# Crosstalk on two coupled RC lines: limits and scaling

## Premises and dimensionless groups

I take two identical uniform lines of length $L$. Per unit length, each has resistance $r$ and capacitance $c$ to ground, and a capacitance $c_c$ joins them. The totals are $R=rL$, $C=cL$ and $C_c=c_cL$. The model is linear, without inductance or leakage. Both lines start at zero voltage and have open far ends. Ideal drivers at the near ends step the aggressor $v_1$ to $V$ at $t=0$ and hold the victim $v_2$ at zero.

The far-end noise and $V,t,r,c,c_c,L$ are seven quantities in four independent dimensions (voltage, resistance, time, length), so three groups remain:

$$N=\frac{v_2(\text{far end})}{V},\qquad s=\frac{t}{RC},\qquad k=\frac{C_c}{C}.$$

Maximizing over $s$ gives a peak $N_p(k)$ at $s_p(k)$. At fixed $r,c,c_c$, the peak voltage $VN_p$ is therefore independent of length, while its time $s_p\,rcL^2$ grows as $L^2$. I abbreviate $\rho=1+2k$ and $a=\pi^2/4$.

## Modal solution

With $x$ the position in units of $L$, Ohm's law and charge conservation give

$$\partial_x^2v_1=(1+k)\,\partial_sv_1-k\,\partial_sv_2,$$

and the same equation with the indexes exchanged. The even mode $v_1+v_2$ then diffuses with time constant $RC$, and the odd mode $v_1-v_2$ with $\rho RC=R(C+2C_c)$. Each receives a step $V$, and the victim is half their difference:

$$\boxed{N=\tfrac12\left[f(s)-f(s/\rho)\right]}$$

Here $f$ is the far-end step response of a single line. With $p$ the Laplace variable conjugate to $s$, the single-line profile is proportional to $\cosh[\sqrt p\,(1-x)]$, so $f$ has the transform $1/(p\cosh\sqrt p)$. Summing residues, or expanding in $e^{-\sqrt p}$, I get

$$f(s)=1-\frac4\pi\sum_{n\ge0}\frac{(-1)^n}{2n+1}e^{-(2n+1)^2as}=2\sum_{n\ge0}(-1)^n\operatorname{erfc}\frac{2n+1}{2\sqrt s}.$$

The product $1/\cosh\sqrt p=\prod_{n\ge0}[1+p/((2n+1)^2a)]^{-1}$ makes $f'$ a convolution of positive exponentials. Hence $f$ rises monotonically from 0 to 1, $N$ increases with $k$, and $0<N<1/2$ for positive $s$ and $k$.

The expansion $1/\cosh\sqrt p=1-p/2+\dots$ gives $\int_0^\infty(1-f)\,ds=1/2$. The pulse area is thus $\int_0^\infty N\,ds=(\rho-1)/4=k/2$.

## Early and late times

For $s\ll1$ I keep the first error function of each mode and expand it at large argument:

$$N\simeq2\sqrt{\frac s\pi}\,e^{-s^{-1}/4}\left[1-2s-\frac{1-2s/\rho}{\sqrt\rho}\,e^{-k/(2s)}\right].$$

For $s\gg\rho$ the exponential series gives

$$N\simeq\frac2\pi e^{-as/\rho}\left[1-e^{-2kas/\rho}-\frac13e^{-8as/\rho}\right].$$

At weak coupling the exponentials containing $k$ set two crossovers, $s_e=k/2$ and $s_l=\rho/(2ka)$. Well before $s_e$ the even mode dominates the rise. Well after $s_l$ the odd mode dominates the decay. Between them the two modal contributions partly cancel.

## Weak coupling

On a logarithmic time axis the two responses are shifted copies. I set $g(u)=f(e^u)$, $\lambda=\ln\rho$ and $u=\ln s-\lambda/2$, so that

$$N=\tfrac12\left[g(u+\lambda/2)-g(u-\lambda/2)\right]=\frac\lambda2g'(u)+\frac{\lambda^3}{48}g'''(u)+O(\lambda^5).$$

Numerically, $g'=sf'(s)$ has its maximum at $s_0=e^{u_0}$ = 0.4084. The cubic term displaces the maximum in $u$ by $O(\lambda^2)$, which changes its height at order $\lambda^5$. Therefore

$$N_p=A\lambda-B\lambda^3+O(\lambda^5),\qquad s_p=s_0\sqrt\rho\,[1+O(\lambda^2)],$$

with $A=g'(u_0)/2$ = 0.2340 and $B=-g'''(u_0)/48$ = 0.0103. Substituting $\lambda=2k-2k^2+\dots$ gives

$$N_p=2Ak\,[1-k+O(k^2)].$$

## Strong coupling

For $\rho\gg1$ there is an interval $1\ll s\ll\rho$ in which the even mode has nearly settled and the odd mode has barely arrived. One term of each series gives

$$\frac12-N\simeq\frac2\pi e^{-as}+\operatorname{erfc}\left(\frac12\sqrt{\frac{\rho}{s}}\right).$$

I write $q=\sqrt\rho$ and $s=qy/\pi$. Setting the derivative to zero and taking logarithms yields

$$\frac{\pi q}{4}\left(y-\frac1y\right)=\frac12\ln q+\frac32\ln y,$$

so $y\simeq1+\ln q/(\pi q)$. At this point each term of the deficit equals $(2/\pi)q^{-1/4}e^{-\pi q/4}$ to leading order, and

$$s_p\simeq\frac q\pi+\frac{\ln q}{\pi^2},\qquad N_p\simeq\frac12-\frac4\pi\rho^{-1/8}e^{-\pi\sqrt\rho/4}.$$

I define the coupling crossover as the point where the linear law $2Ak$ reaches the ceiling $1/2$, namely $k_\times=A^{-1}/4$ = 1.07. The table compares both expansions with the maximum of the full series.

Compared with the full series, each expansion holds on its own side of the coupling range, as the plot of $N_p$ against $k$ for ideal drivers and a step shows. The weak-coupling form $A\lambda-B\lambda^3$ follows the full peak even at $k_\times$ = 1.07, but turns over at larger $k$. The strong-coupling form lies too low at small $k$ and joins the full curve as it approaches the ceiling $1/2$.

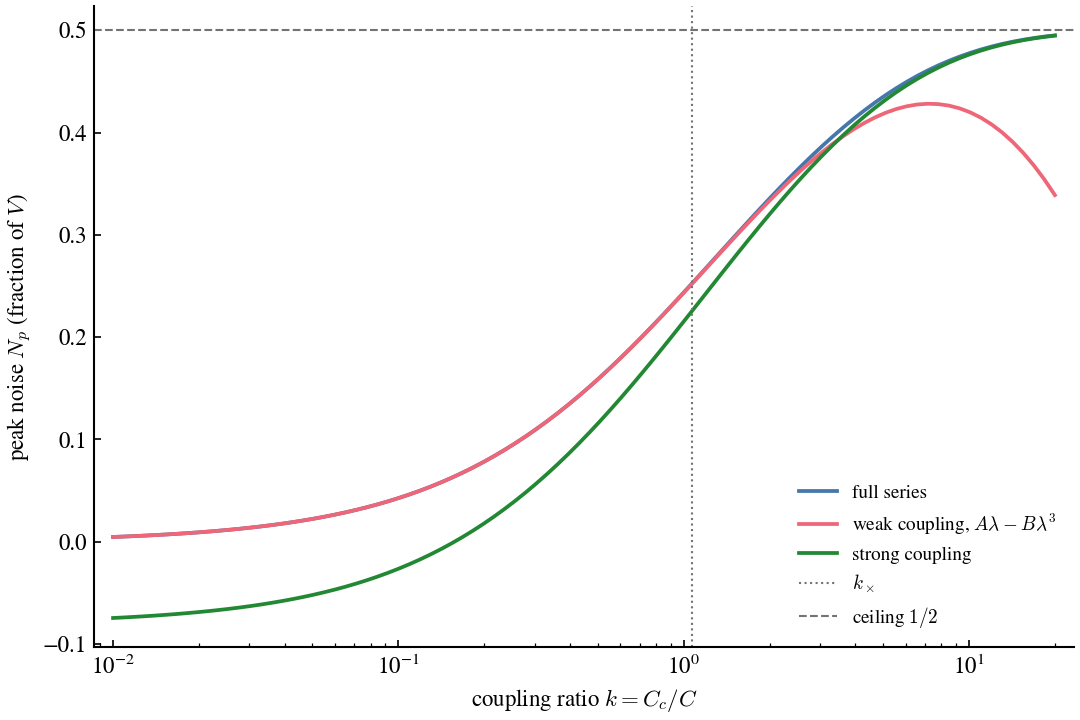

| $k$ | $s_p$, full | $N_p$, full | $A\lambda-B\lambda^3$ | Strong-coupling $N_p$ |
|---|---|---|---|---|
| 0.01 | 0.412 | 0.00463 | 0.00463 | – |
| 0.1 | 0.447 | 0.0426 | 0.0426 | – |
| 1 | 0.688 | 0.244 | 0.243 | 0.215 |
| 10 | 1.67 | 0.478 | 0.420 | 0.476 |

## Driver resistance

I now give both drivers a resistance $R_d$. This adds the group $\beta=R_d/R=L_d/L$, with crossover length $L_d=R_d/r$. The modes still separate, and the single-line transfer function becomes $1/(\cosh\sqrt p+\beta\sqrt p\sinh\sqrt p)$. Its poles give

$$f_\beta(s)=1-\sum_{n\ge0}b_ne^{-\theta_n^2s},\qquad b_n=\frac{2\sin\theta_n}{\theta_n+\sin\theta_n\cos\theta_n},$$

where the $\theta_n$ are the positive roots of $\cot\theta=\beta\theta$ in ascending order.

**Long lines, $\beta\ll1$.** The denominator equals $\cosh[(1+\beta)\sqrt p]-\tfrac12\beta^2p\cosh\sqrt p+O(\beta^3)$, so

$$f_\beta(s)=f\!\left(\frac{s}{(1+\beta)^2}\right)+\frac{\beta^2}{2}f'(s)+O(\beta^3).$$

Rescaling time leaves the peak height unchanged, so there is no first-order correction. With the peak condition $f'(s_p/\rho)=\rho f'(s_p)$, the second term gives

$$N_p^{(\beta)}=N_p-\tfrac12k\beta^2f'(s_p)+O(\beta^3).$$

**Short lines, $\beta\gg\rho$.** Since $\rho>1$, here $\beta\gg1$, so $\theta_0^2\simeq1/\beta$ and $b_0\simeq1+1/(6\beta)$. The other roots exceed $\pi$, so their terms decay faster than $e^{-\pi^2s/\rho}$ in both modes and are exponentially small at $s\sim\beta\gg\rho$. With $z=\theta_0^2s$, the noise is $\tfrac12b_0(e^{-z/\rho}-e^{-z})$. It peaks at $z=\rho\ln\rho/(2k)$, where

$$N_p^{(\beta)}\simeq N_0\left(1+\frac1{6\beta}\right),\qquad N_0=k\rho^{-\rho/(2k)}.$$

The peak thus has a length-independent limit on each side of $L_d$.

## Finite rise time

I return to ideal drivers and replace the step by a linear ramp of duration $T$, which adds the group $\eta=T/(RC)$. By superposition, the noise is the average of $N$ over a sliding window of width $\eta$.

For $\eta\ll1$, a Taylor expansion about the peak gives

$$N_p^{(\eta)}\simeq N_p+\frac{\eta^2}{24}\,\partial_s^2N(s_p).$$

For large $\eta$ I use the area. No window holds more than $k/2$. The alternating series gives $N\le(2/\pi)e^{-as/\rho}$, which bounds the area missed by the window $0<s<\eta$. Hence

$$\frac{k}{2\eta}-\frac{2\rho}{\pi a\eta}e^{-a\eta/\rho}\le N_p^{(\eta)}\le\frac{k}{2\eta}.$$

The slow-ramp peak voltage therefore tends to $VRC_c/(2T)$, which is proportional to $L^2$. This asymptote meets the step value at $\eta_\times=k/(2N_p)$, that is, at the length $L_T=\sqrt{T/(\eta_\times rc)}$.

## Numbers for the widely spaced pair

For the widely spaced copper pair I take $k$ = 0.1, which lies below $k_\times$. With ideal drivers and a step, the peak is 4.26% of $V$ at $s_p$ = 0.447, whatever the resistivity. The linear law $2Ak$ gives 4.68%, and its first correction brings this to 4.21%. The peak lies between the time crossovers $s_e$ = 0.050 and $s_l$ = 2.43.

For dimensional values I use a model metal line with assumed $r$ = 2 Ω/µm and $c$ = 0.2 fF/µm, so the following results belong to that model. I choose $L$ = 1 mm and $V$ = 1 V, giving $RC$ = 400 ps.

- **Ideal step.** The peak is 42.6 mV at 179 ps. Doubling the length keeps the height and moves the peak to 715 ps.
- **Resistive drivers.** An assumed $R_d$ = 500 Ω gives $L_d$ = 250 µm and $\beta$ = 0.25. The pole series gives a peak of 41.1 mV, between the long-line value and the short-line limit $VN_0$ = 33.5 mV.
- **Ramp with ideal drivers.** For $T$ = 40 ps, $\eta$ = 0.10 and the peak is 42.5 mV. The crossover is $\eta_\times$ = 1.17, or $L_T$ = 292 µm. Well below this length the peak falls as $L^2$, and well above it the peak approaches the length-independent step value.